# Dimer correction to formic acid activity in fluxless reflow

**Lecturer:** A Sn–Ag–Cu reflow zone runs at 240 °C with formic acid in nitrogen, at a total pressure of 100 kPa. We want the rate constant for oxide removal and the amount by which dimerisation lowers the acid's activity. These readings are made for the exercise and rounded as data are, so what we infer describes our model and is no measured property of the acid or the solder.

| Label | Quantity | Temperature (°C) | Acid pressure $P$ (kPa) | Reading |
|---|---|---|---|---|
| a | oxide thinning rate $r$ | 240 | 1 | 0.0202 nm/s |
| b | oxide thinning rate $r$ | 240 | 10 | 0.199 nm/s |
| c | density $\rho$ of pure acid vapour | 80 | 20 | 0.453 kg/m³ |
| h | density $\rho$ of pure acid vapour | 140 | 20 | 0.286 kg/m³ |

Each rate has a relative standard error $\varepsilon$ of 2%, and each density a relative standard error $\delta$ of 0.3%. We take these errors as independent, treat temperatures and pressures as error-free, and propagate errors to first order.

**Student:** We know the acid pressure already. Why isn't that the activity?

**Lecturer:** Because $P$ counts two species. Assume an ideal gas of monomers and dimers in equilibrium, with no condensation and no depletion at the solder surface. Their partial pressures obey

$$p_2=Kp_1^2,\qquad P=p_1+p_2,$$

where $K$ is an inverse pressure. The monomer activity is $p_1/p^\circ$, with $p^\circ$ a fixed standard pressure. Assume also that dimers do not react with the oxide and that the reduction is first order in monomer, $r=kp_1$. The unknowns are $k$ and $K$.

The positive root of $Kp_1^2+p_1-P=0$ is

$$p_1=\frac{\sqrt{1+4KP}-1}{2K}=\frac{2P}{1+s},\qquad s=\sqrt{1+4KP}=1+2Kp_1. \tag{1}$$

With the dimer fraction $x=p_2/P$, the activity is $(1-x)P/p^\circ$. Since $dP/dp_1=s$, the apparent reaction order is

$$n=\frac{d\ln r}{d\ln P}=\frac{P}{sp_1}=\frac12\left(1+\frac1s\right). \tag{2}$$

For $KP\ll1$ the rate tends to $kP$, and for $KP\gg1$ to $k\sqrt{P/K}$. The order passes through $3/4$ at $s=2$, that is, at the pressure $P_*$ for which $KP_*=3/4$.

**Student:** Then I don't need the densities. The pressure rises by a factor of 10 and the rate by a factor of 9.85. That shortfall gives $K$. Putting $p_1=r/k$ into the pressure balance,

$$\frac Pr=\frac1k+\frac{K}{k^2}\,r.$$

I draw a line through my two points, divide the slope by the squared intercept, and get a $K$ of 0.0017 kPa⁻¹.

**Lecturer:** Now find its error. At fixed $P$, the balance gives $s\,dp_1+p_1^2\,dK=0$, so

$$d\ln r=d\ln k-g\,dK,\qquad g=\frac{p_1}{s}. \tag{3}$$

Subtracting this equation for reading b from that for reading a removes $k$:

$$dK=\frac{d\ln r_a-d\ln r_b}{g_b-g_a},\qquad \sigma_K=\frac{\sqrt2\,\varepsilon}{g_b-g_a}. \tag{4}$$

That is 0.0033 kPa⁻¹, larger than your estimate. Your rates are compatible with no dimers at all.

**Student:** But the densities were taken at the wrong temperatures. How can they do better?

**Lecturer:** They measure the dimer fraction without involving $k$. A monomer has mass $m$ = 46.03 amu and a dimer twice that, so

$$\rho=\frac{m(p_1+2p_2)}{k_BT}=\frac{mP}{k_BT}(1+x).$$

Using $p_2=xP$ and $p_1=(1-x)P$, we invert this:

$$x=\frac{\rho k_BT}{mP}-1,\qquad K=\frac{x}{(1-x)^2P}. \tag{5}$$

For the errors, $dx=(1+x)\,d\ln\rho$ and $d\ln K=[1/x+2/(1-x)]\,dx$. Together they give

$$d\ln K=A\,d\ln\rho,\qquad A=\frac{(1+x)^2}{x(1-x)}=8+\frac{(1-3x)^2}{x(1-x)}. \tag{6}$$

| Reading | $x$ | $K$ (kPa⁻¹) | $A$ | Relative error $A\delta$ of $K$ |
|---|---|---|---|---|
| c | 0.445 | 0.0722 | 8.45 | 2.5% |
| h | 0.067 | 0.00386 | 18.2 | 5.5% |

**Student:** So the error is magnified at least eightfold. I would still rather weigh the vapour at the reflow temperature.

**Lecturer:** The factor is 8 at $x=1/3$, but it grows as $1/x$ when dimers become scarce. We therefore measure where they are plentiful and carry $K$ upward with the van 't Hoff equation,

$$\frac{d\ln(Kp^\circ)}{dT}=\frac{\Delta H}{RT^2}.$$

Here $T$ is the absolute temperature and $\Delta H$ is the enthalpy change per mole of dimers formed. Assume it is constant from $T_c$ up to the zone temperature $T_z$. With $D=1/T_c-1/T_h$, integration and equation (6) give

$$\Delta H=-\frac RD\ln\frac{K_c}{K_h},\qquad \sigma_{\Delta H}=\frac{R\delta}{D}\sqrt{A_c^2+A_h^2}.$$

The result is -59.2 ± 1.2 kJ/mol. Continuing the same line to $T_z$,

$$K_z=K_h\left(\frac{K_h}{K_c}\right)^{\lambda},\qquad \lambda=\frac{1/T_h-1/T_z}{D}. \tag{7}$$

Here $\lambda$ is 1.15, and $K_z$ is 1.3 × 10⁻⁴ kPa⁻¹.

**Student:** With $\lambda>1$ you extrapolate further in $1/T$ than your data extend. That must cost something.

**Lecturer:** Differentiating equation (7) gives the cost:

$$d\ln K_z=(1+\lambda)A_h\,d\ln\rho_h-\lambda A_c\,d\ln\rho_c,$$

$$\sigma_{\ln K_z}=\delta\sqrt{(1+\lambda)^2A_h^2+\lambda^2A_c^2}. \tag{8}$$

The relative error is 12%, and the hotter reading supplies 94% of the variance, so that is the one to improve. A calibration error common to both densities would partly cancel, being multiplied by $(1+\lambda)A_h-\lambda A_c$, which is 29.

Your estimate from the rates lies within its own standard error of $K_z$. By equation (4), the rates would need an $\varepsilon$ of 0.085% just to make $\sigma_K$ equal to $K_z$.

**Student:** An error that large in $K_z$ must spoil the activity.

**Lecturer:** It acts on the correction $x$. From $x=1-p_1/P$ and $dp_1=-p_1^2\,dK/s$,

$$dx=\frac xs\,d\ln K. \tag{9}$$

At 10 kPa in the zone, $x$ is 0.134% with a standard error of 0.016 percentage points. Using $P$ for $p_1$ thus overstates the activity by less than a tenth of the relative error of one rate. The order there is 0.9987.

With $K_z$ fixed, least squares on $\ln r$ gives $k$, and equation (3) gives its error:

$$k=\sqrt{\frac{r_ar_b}{p_{1a}\,p_{1b}}},\qquad \sigma_{\ln k}^2=\frac{\varepsilon^2}{2}+\left(\frac{g_a+g_b}{2}\,K_z\,\sigma_{\ln K_z}\right)^2.$$

The two terms add because the rate errors and density errors are independent. We obtain a $k$ of 0.0201 nm s⁻¹ kPa⁻¹ with a relative error of 1.4%. Taken alone, the uncertainty of $K_z$ would contribute 0.009%. Each rate departs from the fit by 0.7%, which is within its error.

**Student:** All of that rests on a constant $\Delta H$, and two densities cannot test it.

**Lecturer:** Then weaken the premise, and assume merely that $\Delta H$ stays negative between $T_h$ and $T_z$. The van 't Hoff equation gives $K_z<K_h$. By equations (9) and (2), $x$ rises with $K$ and $n$ falls with it. Taking $K_h$ at its central value, at 10 kPa the dimer fraction is then at most 3.6% and the order at least 0.965.

**Student:** So where is the square-root law?

**Lecturer:** It needs $P\gg P_*$. In the cooler density cell $P_*$ is 10.4 kPa, below the cell pressure, and $d\ln p_1/d\ln P$ has already fallen to 0.69. In the zone, with constant $\Delta H$, the ideal-gas formula puts $P_*$ at 5.6 MPa, with the same relative error as $K_z$. That is 56 times the total pressure, which the acid's partial pressure cannot exceed. Even undiluted acid at 100 kPa would give an order of 0.987. Within this model, an order near $1/2$ at 240 °C could not be attributed to dimers in the vapour.

The fall of the order from 1 toward $1/2$ moves to higher acid pressure as the vapour gets hotter, and in the zone it has barely begun at the total pressure of 100 kPa. The curves show equation (2) with $K_c$ at 80 °C, $K_h$ at 140 °C and the extrapolated $K_z$ at 240 °C, each crossing $n=3/4$ at its own $P_*$. If we assume only that $\Delta H$ stays negative, the $K_h$ curve is a lower bound for the zone, and even it stays above $3/4$ up to the total pressure.

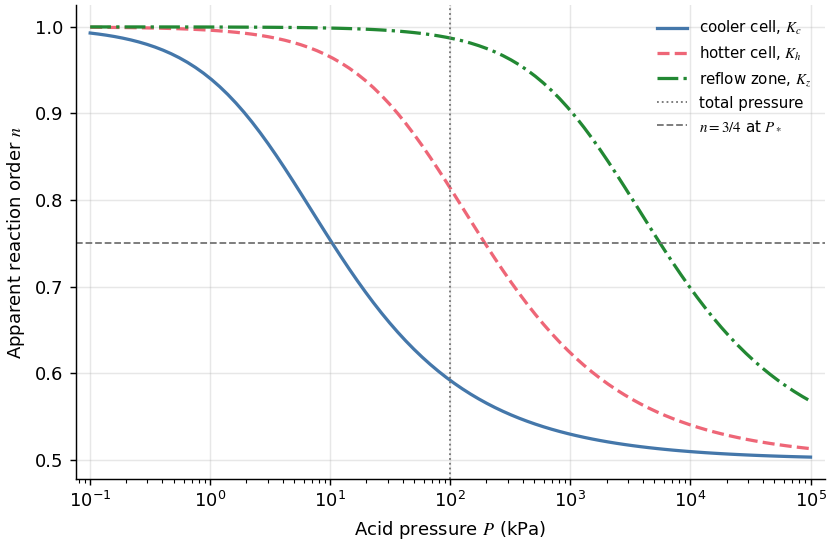

